# Where the coupling between two parallel charge pairs vanishes

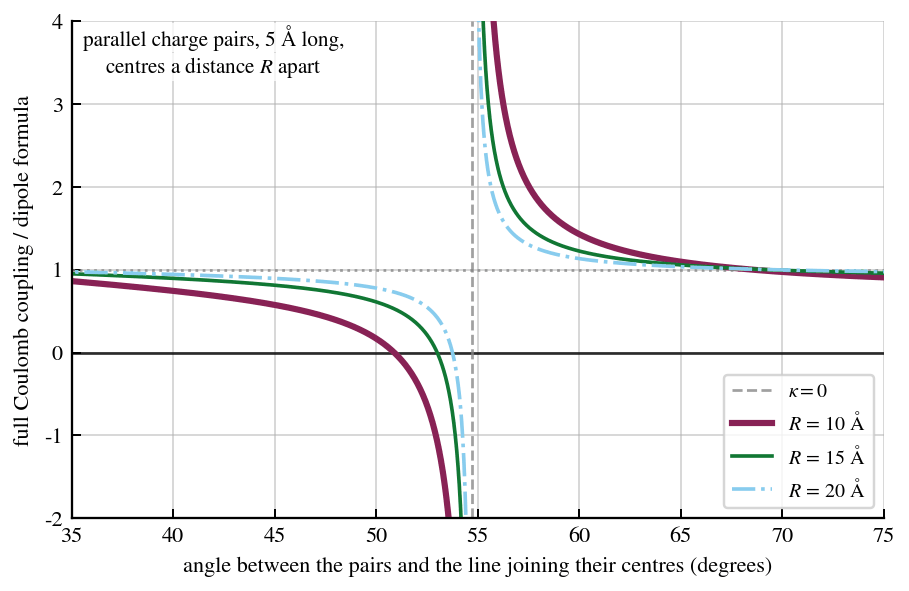

**Nayra:** Each pair of opposite charges stands in for the transition density of a molecule. I say the coupling between them changes sign at the grey dashed line. Every curve plunges on its left and comes back from the top on its right.

**Tevita:** I say it changes sign further left, where each curve crosses the black zero line. At the dashed line the coupling is alive.

**Nayra:** Then why does the plotted quantity switch from negative to positive there?

**Tevita:** Because it's a quotient. The denominator, the dipole formula, is proportional to $1-3\cos^2\theta$, with $\theta$ the angle on the horizontal axis. It's negative left of the dashed line and positive right of it. Now take the dark red curve close to the line, on both sides, and multiply the signs back.

**Nayra:** On the left, negative times negative: positive coupling. On the right, positive times positive: positive again. So the full coupling goes through the dashed line without changing sign, and only the denominator vanishes. You're right. But what makes the coupling vanish at the other place?

**Tevita:** A balance of four Coulomb terms. The two like-charge pairings repel, and both have separation $R$. The two unlike pairings attract, one from closer and one from further away. At the dashed line, repulsion still wins slightly. Tilt the pairs towards the line joining their centres, and the closer unlike charges approach each other until attraction catches up.

**Nayra:** So the zero survives, but it moves. Can we predict how far?

**Tevita:** Roughly. Let $l$ be the pair length and $\delta$ the small angle to the left of the dashed line. The dipole term there is attractive and grows as $\delta\,l^2/R^3$. These pairs are symmetric, so the next term goes as $l^4/R^5$. It is repulsive here and barely changes over a few degrees. The two cancel when

$$\delta\propto\frac{l^2}{R^2}.$$

**Nayra:** Then I can test it. The light blue curve, at 20 Å, crosses zero about 1° left of the dashed line. Halving the distance should make that gap four times as wide, about 4°. I'll follow the dark red curve to its crossing... yes, that's where it is.

**Tevita:** And at that crossing, the dipole formula still predicts transfer. In weak coupling the rate goes as the coupling squared, so the true rate there is zero, for this model.

**Nayra:** While at the dashed line it's the other way round: the formula forbids transfer that the charges allow. For a real molecule, I'd have to find the zero from its own transition density.

**Tevita:** Yes. A less symmetric one can have a term in $1/R^4$ as well, and then the zero would approach the dashed line more slowly as the molecules move apart.